# Bake-out time of a moisture-loaded package: comments in the margin

> **The result.** A slab of thickness $L$, uniformly wet at the start and dried from both faces into air of zero humidity, is down to a small fraction $f$ of its initial moisture after
> $$t_1=\frac{L^2}{\pi^2 D}\,\ln\frac{8}{\pi^2 f},$$
> with $D$ the moisture diffusivity at the bake temperature.

**What $f$ counts.** Let $c(x,t)$ be the mass of moisture per volume at depth $x$, with $0<x<L$, and let $c_0$ be its uniform initial value. The residual fraction is the moisture still in the slab divided by the moisture at the start:
$$r(t)=\frac{1}{c_0L}\int_0^L c(x,t)\,dx .$$
The bake ends at the time $t_f$ at which $r(t_f)=f$. So $f$ is a ratio of total masses, hence of mean concentrations. It is neither a concentration at the centre nor a fraction of the package's weight. The comments below show that $t_1$ is a lower bound on $t_f$, and they bound the difference.

**What is assumed.** Four premises carry the derivation.

1. The slab is homogeneous, keeps its thickness, and exchanges no moisture through its edges. Concentration then depends on $x$ and $t$.
2. Moisture is neither created nor bound by reaction. Its flux is $J=-D\,\partial c/\partial x$, where $D$ depends on temperature but not on $c$.
3. The whole slab is at the bake temperature from $t=0$ onwards.
4. Each face is in sorption equilibrium with the surrounding air, with $c=S\,p$. Here $p$ is the water vapour pressure and $S$ the solubility at the slab's temperature.

> **“The faces are at zero concentration.”**

**Why zero, and where the solubility went.** Zero ambient humidity means $p=0$ outside. Premise 4 then gives $c(0,t)=c(L,t)=0$ for $t>0$, whatever the value of $S$. Solubility could also enter through the flux, since the driving quantity is the equilibrium vapour pressure $c/S$ and the flux is $J=-DS\,\partial(c/S)/\partial x$. At uniform temperature $S$ does not depend on $x$, so it cancels and the form in premise 2 remains. Solubility therefore drops out of the bake time. The initial load $c_0$ drops out as well, because the equations are linear and $r$ is a ratio.

> **“The concentration obeys the diffusion equation.”**

**From balance to equation.** The moisture between two depths $a$ and $b$ changes by what flows in at $a$ minus what flows out at $b$:
$$\int_a^b\frac{\partial c}{\partial t}\,dx=J(a,t)-J(b,t)=-\int_a^b\frac{\partial J}{\partial x}\,dx .$$
This holds for every interval, so the continuous integrands agree. With premise 2 and a uniform $D$,
$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2}.$$

**Scaled variables.** Put $\xi=x/L$, $u=c/c_0$ and $\tau=\pi^2Dt/L^2$. The left side becomes $c_0(\pi^2D/L^2)\,\partial u/\partial\tau$ and the right side $c_0(D/L^2)\,\partial^2u/\partial\xi^2$, so
$$\pi^2\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\tau)=u(1,\tau)=0,\qquad u=1\ \text{at the start}.$$
No parameter is left. The residual fraction is a function of $\tau$ alone, so at fixed $f$ the bake time is proportional to $L^2/D$. This scaling holds before any series is written down.

> **“At $t=0$ the slab is uniformly wet.”**

**The clash at the corners.** The initial value is 1 right up to the faces, while the faces are at 0 for every later time. No function continuous at the corners $\xi=0,1$, $\tau=0$ meets both demands. The initial condition is therefore read in the mean-square sense:
$$\int_0^1\left[u(\xi,\tau)-1\right]^2d\xi\to0\quad\text{as }\tau\to0^+ .$$
For $\tau>0$, $u$ is required to have continuous derivatives up to the faces, as many as the equation uses.

> **“Separating variables, we find…”**

**Why a sum of products loses nothing.** A product of a function of $\xi$ and a function of $\tau$ is a special guess, and a guess does not show that the wanted solution has this form. Projection avoids the guess. Define, for $k=1,2,3,\dots$,
$$a_k(\tau)=2\int_0^1u(\xi,\tau)\sin(k\pi\xi)\,d\xi .$$
Differentiate with respect to $\tau$, insert the diffusion equation, and integrate by parts twice:
$$\frac{da_k}{d\tau}=\frac{2}{\pi^2}\left[\frac{\partial u}{\partial\xi}\sin(k\pi\xi)-k\pi\,u\cos(k\pi\xi)\right]_0^1-k^2a_k .$$
The first boundary term vanishes because the sine is zero at both faces. The second vanishes because $u$ is. Hence $da_k/d\tau=-k^2a_k$, and
$$a_k(\tau)=a_k(0)\,e^{-k^2\tau}.$$

**The starting values.** By the Cauchy–Schwarz inequality and $\int_0^1\sin^2(k\pi\xi)\,d\xi=\tfrac12$, the difference between $a_k(\tau)$ and the coefficient of the constant 1 is at most $\sqrt2\,\left[\int_0^1(u-1)^2d\xi\right]^{1/2}$. This tends to zero, so the mean-square condition fixes
$$a_k(0)=2\int_0^1\sin(k\pi\xi)\,d\xi=\frac{2\,(1-\cos k\pi)}{k\pi}.$$
The value is $4/(k\pi)$ for odd $k$ and 0 for even $k$. The even modes are antisymmetric about the mid-plane, and a uniform load has no antisymmetric part.

**Uniqueness and existence.** The functions $\sin(k\pi\xi)$ form a complete orthogonal set for square-integrable functions on $0<\xi<1$. All coefficients being fixed, there is at most one solution:
$$u(\xi,\tau)=\frac4\pi\sum_{m\ \text{odd}}\frac{\sin(m\pi\xi)}{m}\,e^{-m^2\tau},\qquad m=1,3,5,\dots$$
This series is indeed a solution. For $\tau\ge\tau_0>0$ the factors $e^{-m^2\tau_0}$ make the series and all its termwise derivatives converge uniformly, and each term satisfies the equation and the face conditions. By Parseval's theorem the mean-square distance from 1 is $\tfrac12\sum_k a_k(0)^2(1-e^{-k^2\tau})^2$. It tends to zero with $\tau$, because $\sum_k a_k(0)^2$ converges.

> **“Integrating over the thickness gives the moisture left.”**

**Where the 8 comes from.** Uniform convergence for $\tau\ge\tau_0>0$ permits integration term by term. For odd $m$, $\int_0^1\sin(m\pi\xi)\,d\xi=2/(m\pi)$. The loading of the mode contributes $4/(m\pi)$ and the averaging contributes $2/(m\pi)$. Their product gives
$$r=\frac{8}{\pi^2}\sum_{m\ \text{odd}}\frac{e^{-m^2\tau}}{m^2}.$$
At $\tau=0$ the sum is $1+\tfrac19+\tfrac1{25}+\dots=\pi^2/8$, so $r=1$, as it must be.

**There is one bake time for each $f$.** The terms are bounded by $1/m^2$, so the series for $r$ is continuous down to $\tau=0$. Each term falls strictly with $\tau$. Since $m^2\ge1$, also $r\le e^{-\tau}$, which tends to zero. Thus $r$ falls from 1 towards 0 and takes each value $f$ between them exactly once.

> **“For long times we keep the first term.”**

**How long is long.** Write $\tau_f$ for the scaled time at which $r=f$, and take the first term out of the sum:
$$f=\frac8{\pi^2}e^{-\tau_f}(1+\varepsilon),\qquad \varepsilon=\sum_{m=3,5,\dots}\frac{e^{-(m^2-1)\tau_f}}{m^2}.$$
Taking the logarithm gives, without approximation,
$$\tau_f=\ln\frac8{\pi^2f}+\ln(1+\varepsilon).$$
Every term of $\varepsilon$ is positive, so $\tau_f>\ln[8/(\pi^2f)]$. Equivalently, $e^{-\tau_f}<q$ with $q=\pi^2f/8$.

In every term of $\varepsilon$, $m^2-1\ge8$. The weights $1/m^2$ from $m=3$ onwards add up to $\pi^2/8-1$. Therefore
$$0<\varepsilon<\left(\frac{\pi^2}8-1\right)q^8 .$$
With $\ln(1+\varepsilon)<\varepsilon$ and $t=L^2\tau/(\pi^2D)$, the bake time is enclosed:
$$t_1<t_f<t_1+\frac{L^2}{\pi^2D}\left(\frac{\pi^2}8-1\right)\left(\frac{\pi^2f}8\right)^8,\qquad t_1=\frac{L^2}{\pi^2D}\ln\frac8{\pi^2f}.$$
This is the stated result together with its error. The enclosure is useful for $f<8/\pi^2$, where $t_1$ is positive. The error term falls as the eighth power of $f$, because the second surviving mode decays nine times as fast as the first.

**Why the formula fails to give zero at $f=1$.** Setting $f=1$ in $t_1$ gives a negative time. The first mode holds the fraction $8/\pi^2$ of the initial moisture, and the rest sits in the faster modes. Once these have emptied, the slab follows an exponential that started from $8/\pi^2$ instead of 1. Compared with the simpler estimate $(L^2/\pi^2D)\ln(1/f)$, the time $t_1$ is shorter by the fixed amount $(L^2/\pi^2D)\ln(\pi^2/8)$.

The scaled time $\tau=\pi^2Dt/L^2$ is varied on a logarithmic axis, and the residual fraction $r$ is plotted for the uniformly wet slab with both faces at zero concentration. At early times the first term stays near $8/\pi^2$ while the full series comes down from near 1, and the two curves merge before half the moisture is gone. The simpler estimate $e^{-\tau}$ lies above the full series throughout.

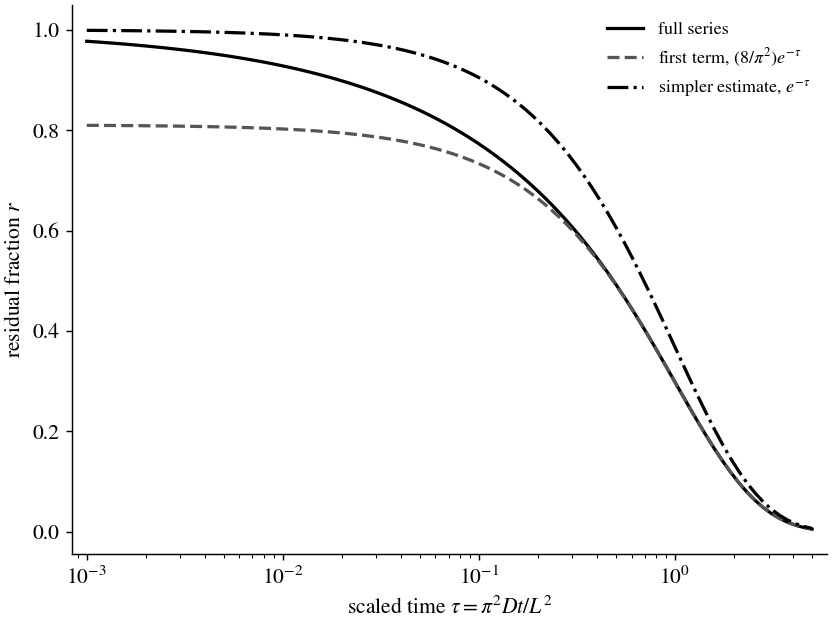

> **“The package is then dry to the fraction $f$.”**

**The centre is wetter than the mean.** At $\xi=\tfrac12$ the series alternates in sign:
$$u(\tfrac12,\tau)=\frac4\pi\left(e^{-\tau}-\frac{e^{-9\tau}}3+\frac{e^{-25\tau}}5-\dots\right).$$
The terms decrease in size, so the sum lies between its first term and its first two terms. At $t=t_1$, where $e^{-\tau}=q$, this reads
$$\frac{\pi f}{2}\left(1-\frac{q^8}3\right)<\frac{c(L/2,t_1)}{c_0}<\frac{\pi f}2 .$$
For small $f$ the mid-plane thus holds $\pi/2$ times the mean concentration. If the requirement is $c(L/2,t)\le fc_0$, a sufficient time is
$$t_{\rm c}=\frac{L^2}{\pi^2D}\ln\frac4{\pi f},$$
which is longer than $t_1$ by $(L^2/\pi^2D)\ln(\pi/2)$.

> **“Dried from both faces.”**

**One sealed face costs a factor of four.** Suppose the face at $x=L$ passes no moisture, so that $\partial c/\partial x=0$ there. Reflect the slab in that face. The result is a uniformly wet slab of thickness $2L$ with two open faces. By uniqueness its solution is symmetric about the mid-plane, so the gradient there vanishes, as the sealed face requires. Each half has the same residual fraction as the whole. Replacing $L$ by $2L$ multiplies $t_1$ by four. The same argument settles which length belongs in the formula: with two open faces it is the full thickness, and with one open face it is twice the thickness.

**Open edges shorten the bake.** Take a homogeneous rectangular block whose six faces are all held at zero concentration. The product of three slab solutions, one for each direction in real time $t$, satisfies the three-dimensional diffusion equation, the face conditions and the uniform start. Its mean is the product of the three slab means. Two of these factors belong to the edges and are below 1 for $t>0$. The block is therefore drier than the slab at each such time, and the slab's $t_f$ is a sufficient time for it.

> **“With $D$ taken at the bake temperature.”**

**What the heating ramp does.** Let the temperature vary in time but stay uniform through the slab. Then $D$ becomes a function of time, and the projection above goes through with
$$\tau=\frac{\pi^2}{L^2}\int_0^tD(t')\,dt' .$$
The faces stay at zero although $S$ changes. Let the ramp last a time $t_{\rm h}$, and let $D$ during the ramp lie between 0 and its bake value. The ramp then contributes between 0 and $D\,t_{\rm h}$ to the integral. The total time, counted from the start of the ramp, lies between $t_f$ and $t_f+t_{\rm h}$. Starting the clock when the package reaches the bake temperature is therefore the safe choice.

> **“And zero ambient humidity.”**

**What a humid oven does.** Let the oven air hold the faces at $c_{\rm s}=\phi c_0$ with $0<\phi<1$. The difference $c-c_{\rm s}$ obeys the same equation with zero face values and the uniform initial value $c_0-c_{\rm s}$. The moisture left is therefore $\phi+(1-\phi)\,r$. Setting this equal to $f$ shows that $f$ must be replaced in the bake-time formula by
$$f'=\frac{f-\phi}{1-\phi}.$$
Since $f'<f$ for $f<1$, the bake is longer. As $f$ approaches $\phi$ from above, the time grows without bound, and no bake in this oven reaches a fraction $f\le\phi$. Solubility returns here, since $\phi=S\,p/c_0$ with $S$ at the bake temperature.

> **“Example: a quad flat package.”**

**The numbers, step by step.** A quad flat package 1.4 mm thick is baked at 125 °C until the fraction $f=$ 0.05 of its moisture is left. It is modelled as a homogeneous slab of moulding compound with both large faces open, in dry air. The diffusivity of the model follows $D=D_0\exp(-E_{\rm a}/k_{\rm B}T)$, with an assumed prefactor $D_0=$ 5 × 10⁻⁶ m²/s and an assumed activation energy $E_{\rm a}=$ 0.42 eV.

- The bake temperature is $T=$ 398.15 K, which gives $D=$ 2.41 × 10⁻¹¹ m²/s.
- The time constant of the slowest mode is $L^2/(\pi^2D)=$ 2.29 hours.
- The logarithm is $\ln[8/(\pi^2f)]=$ 2.79.
- Their product is the bake time, $t_1=$ 6.37 hours.

The enclosure puts the model's full-series time above $t_1$ by less than 4.0 × 10⁻⁷ s. At $t_1$ the mid-plane still holds the fraction 0.0785 of its initial concentration. Bringing the mid-plane down to 0.05 as well takes $t_{\rm c}=$ 7.40 hours in total.